\section*{Superheating limit from homogeneous nucleation of melt}

\subsection*{1. Premises and barrier}

A laser pulse heats a model silicon-like crystal through its lattice. Carriers and lattice share one temperature $T$, so equilibrium free energies apply. Notation: $T_m$ is the melting temperature, $x=T/T_m$ the reduced temperature, $s$ the solid--liquid interface energy per area, $L_v$ the latent heat per volume, $k$ the Boltzmann constant.

Premises:
\begin{itemize}
\item $s$, $L_v$ and the entropy of melting per volume, $L_v/T_m$, do not depend on $T$.
\item The droplet is a sphere, $s$ does not depend on its radius, and no strain energy is stored.
\item Melt forms in the bulk; surfaces and defects provide no sites.
\end{itemize}
Melting a unit volume at $T$ then lowers the free energy by
\begin{equation}
g=T\,\frac{L_v}{T_m}-L_v=L_v(x-1).
\end{equation}
A droplet of radius $r$ costs
\begin{equation}
G(r)=4\pi r^2 s-\frac{4\pi}{3}r^3 g .
\end{equation}
For $x>1$, $G'(r)=8\pi rs-4\pi r^2g$ vanishes at $r_*=2s/g$, where $G$ has its maximum
\begin{equation}
G_*=\frac{16\pi s^3}{3L_v^2(x-1)^2}.
\end{equation}
In units of $kT=kT_m x$ the barrier is
\begin{equation}
w(x)=\frac{G_*}{kT}=\frac{A}{x(x-1)^2},\qquad
A=\frac{16\pi s^3}{3L_v^2kT_m}.
\label{w}
\end{equation}
For $x\le 1$, $G(r)$ rises without a maximum, and no critical droplet exists.

\subsection*{2. General statement}

Let nuclei form at the constant rate $J=J_0e^{-w}$ per volume and time, with $J_0$ independent of $T$. The superheating limit is defined by a mean of one nucleus in volume $V$ during a hold of length $t$, that is, $JVt=1$. Hence $w=\ln(J_0Vt)$, and for $J_0Vt>1$
\begin{equation}
x(x-1)^2=\frac{16\pi s^3}{3L_v^2kT_m\ln(J_0Vt)} .
\label{general}
\end{equation}
The left side has derivative $(x-1)(3x-1)$, which is positive for $x>1$. It rises from 0 without bound, so \eqref{general} has one root above $x=1$.

\subsection*{3. Smallest kinetic model}

Keep three levels: crystal, critical droplet, grown droplet. The crystal has $N=nV$ places for a droplet and acts as an undepleted source. Write $q=e^{-w}$ and let $\nu$ be an attempt rate.
\begin{itemize}
\item Critical droplets appear as a Poisson process of total rate $N\nu q$.
\item Each one shrinks away at rate $\nu$ or grows at rate $\nu$, independently of the others.
\item A grown droplet is counted as a nucleus and does not return.
\end{itemize}
If growth is blocked, the mean number $m$ of critical droplets obeys $\dot m=N\nu q-\nu m$. Its stationary value $m=Nq$ is the Boltzmann value for an ideal gas of droplets, which fixes the ratio of the first two rates.

With growth allowed, a droplet that appeared a time $u/\nu$ ago has grown with probability
\begin{equation}
p(u)=\int_0^{u}e^{-2u'}\,du'=\frac{1-e^{-2u}}{2}.
\end{equation}
The temperature is stepped to $xT_m$ at time zero and held. The mean number of nuclei after time $t$ is
\begin{equation}
M=Nq\int_0^{\nu t}p(u)\,du=\frac{N\nu q}{2}\,t_e,\qquad
t_e=t-\frac{1-e^{-2\nu t}}{2\nu}.
\label{M}
\end{equation}
Setting $M=1$ gives $w=\ln(N\nu t_e/2)$. With \eqref{w} the limit of the model is
\begin{equation}
x(x-1)^2=\frac{A}{\ln(J_0Vt_e)},\qquad J_0=\frac{n\nu}{2}.
\label{model}
\end{equation}
This is \eqref{general} with a derived prefactor and with $t$ replaced by $t_e$. The delay $t-t_e$ is the time in which the population of critical droplets builds up. Since $t_e/t\to1$ for $\nu t\to\infty$, the general statement is the long-hold limit of the model.

Independent marking of a Poisson process leaves the number of grown droplets Poisson distributed. At the limit, $M=1$, the crystal is therefore still free of nuclei with probability $e^{-1}=$ 0.368.

\subsection*{4. Closed form of the root}

Let $B$ be the right side of \eqref{general} or \eqref{model}. Put $x=\frac23(1+\cos\varphi)$. Then
\begin{equation}
x(x-1)^2=\frac{2}{27}\left(1+4\cos^3\varphi-3\cos\varphi\right)
=\frac{2}{27}(1+\cos3\varphi).
\end{equation}
For $0<B\le4/27$ the root above 1 is
\begin{equation}
x=\frac23\left[1+\cos\!\left(\frac13\arccos\!\left(\frac{27B}{2}-1\right)\right)\right].
\label{root}
\end{equation}
Here $0\le\varphi<\pi/3$, so $1<x\le4/3$.

\subsection*{5. Numbers for a hold of 10 ps}

Assumed parameters of the model crystal: $T_m=$ 1700 K, $s=$ 0.4 J/m$^2$, $L_v=$ 4000 J/cm$^3$, $n=$ 50 nm$^{-3}$. The attempt rate is assumed to be $\nu=k\Theta/h$, with $h$ the Planck constant and $\Theta=$ 645 K the Debye temperature of silicon (compiled value, R{\aa}sander 2015). The heated volume is a layer 100 nm thick on a square of side 0.1 mm. The results belong to this model.

\begin{itemize}
\item Attempt rate: $\nu=$ 13.4 ps$^{-1}$, so $\nu t=$ 134.
\item Prefactor: $J_0=$ 336 nm$^{-3}$\,ps$^{-1}$.
\item Barrier constant: $A=$ 2.855.
\item Barrier at the limit: $w=\ln(J_0Vt_e)=$ 35.75.
\item Right side of \eqref{model}: $B=$ 0.07988, below $4/27$, so \eqref{root} applies.
\end{itemize}
The result is
\begin{equation}
x_h=1.253,\qquad T_h=x_hT_m=2129\ \mathrm{K}.
\end{equation}
The superheating is $T_h-T_m=$ 429 K. The critical radius at $T_h$ is 0.792 nm, and the critical droplet covers 104 places of the crystal.

\subsection*{6. Comparison with the general statement}

Let $x_g$ be the root of \eqref{general} with the same $J_0=n\nu/2$, and $x_h$ the root of \eqref{model}. Because $t_e<t$, the model gives $x_h>x_g$. The table lists both for three hold times.

\begin{center}
\begin{tabular}{cccc}
\hline
$t$ (ps) & $t_e/t$ & $x_gT_m$ (K) & $(x_h-x_g)T_m$ (K)\\
\hline
0.1 & 0.653 & 2157 & 2.9\\
1 & 0.963 & 2142 & 0.23\\
10 & 0.996 & 2129 & 0.020\\
\hline
\end{tabular}
\end{center}

For $\nu t\gg1$ the difference $x_h-x_g$ is approximated by a first-order expansion in $1/(\nu t)$. Write $\Lambda=\ln(J_0Vt)$. From
\begin{equation}
\frac{d}{dx}\ln\!\left[x(x-1)^2\right]=\frac{3x-1}{x(x-1)}
\label{slope}
\end{equation}
and $\ln(t_e/t)\simeq-1/(2\nu t)$,
\begin{equation}
x_h-x_g\simeq\frac{x_g(x_g-1)}{3x_g-1}\,\frac{1}{2\nu t\,\Lambda}.
\end{equation}
At 10 ps this gives 0.020 K, in agreement with the table to within one percent.

The hold time $t$ is varied in the figure, which shows the limits $x_hT_m$ and $x_gT_m$ with $s$, $L_v$, $T_m$, $n$, $\Theta$ and the heated volume fixed at the values of Section 5. Both limits fall as the hold lengthens. The model lies clearly above the general statement for holds shorter than $1/\nu=$ 0.0744 ps, and the two curves merge for $\nu t\gg1$.

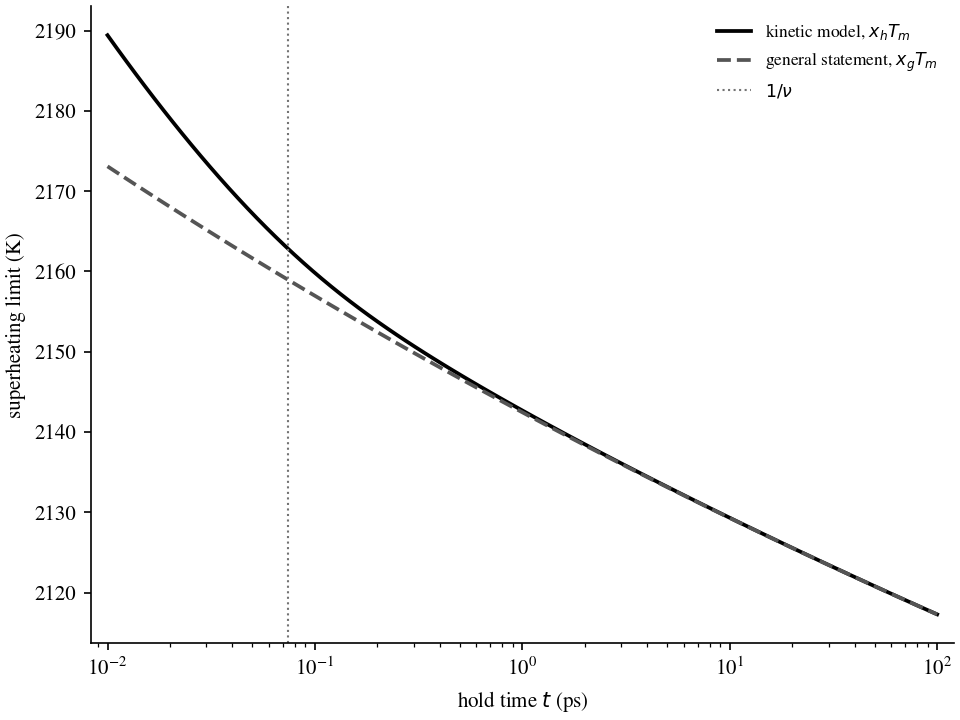

Equation \eqref{slope} also ranks the inputs. For small changes of $s$ and $\Lambda$ at fixed $L_v$ and $T_m$,
\begin{equation}
\delta x=\frac{x(x-1)}{3x-1}\left(3\,\frac{\delta s}{s}-\frac{\delta\Lambda}{\Lambda}\right).
\end{equation}
At 10 ps, raising $s$ by one percent raises the limit by 5.85 K. Multiplying $J_0Vt$ by $e$ adds 1 to $\Lambda$ and lowers the limit by 5.45 K, to first order.

\subsection*{7. Heating during the 10 ps}

Now let the temperature rise linearly from 300 K to a peak $x_fT_m$ during the whole time $t$, and count nuclei at the end. The rates keep their form, with $q$ taken at the instantaneous temperature. With $x_i$ the initial reduced temperature, the reduced temperature at a time $u/\nu$ before the end is
\begin{equation}
x(u)=x_f-(x_f-x_i)\frac{u}{\nu t}.
\end{equation}
With $q=0$ for $x\le1$, the mean count is
\begin{equation}
M_r(x_f)=\frac N2\int_0^{\nu t}q\big(x(u)\big)\left(1-e^{-2u}\right)du .
\label{ramp}
\end{equation}
For $x>1$, $w$ falls with $x$, so $q$ rises with $x$. Two consequences follow:
\begin{itemize}
\item At equal peak temperature, the ramp yields fewer nuclei than the hold, since it is colder at every earlier time.
\item $M_r$ increases with $x_f$ once $x_f>1$, since $x(u)$ increases with $x_f$ at each $u<\nu t$.
\end{itemize}
The condition $M_r=1$ thus has its solution above $x_h$. Numerical integration of \eqref{ramp} brackets it:

\begin{center}
\begin{tabular}{ccc}
\hline
$x_f$ & peak $T$ (K) & $M_r$\\
\hline
$x_h+$ 0.02 & 2163 & 0.44\\
$x_h+$ 0.03 & 2180 & 5.2\\
\hline
\end{tabular}
\end{center}

The integrals are evaluated for $u\le$ 20. Because $q$ does not decrease along the ramp, the omitted part is below $\frac12N\nu t\,q$ taken at $u=$ 20. The decimal logarithm of this bound is $-64.2$ for the higher peak, and the bound is smaller still for the lower one.

At the peak $x_h$ itself, the ramp gives a mean count smaller than that of the hold by the factor 810. The limit for linear heating in 10 ps therefore lies between 2163 K and 2180 K in this model, above the hold limit $T_h=$ 2129 K.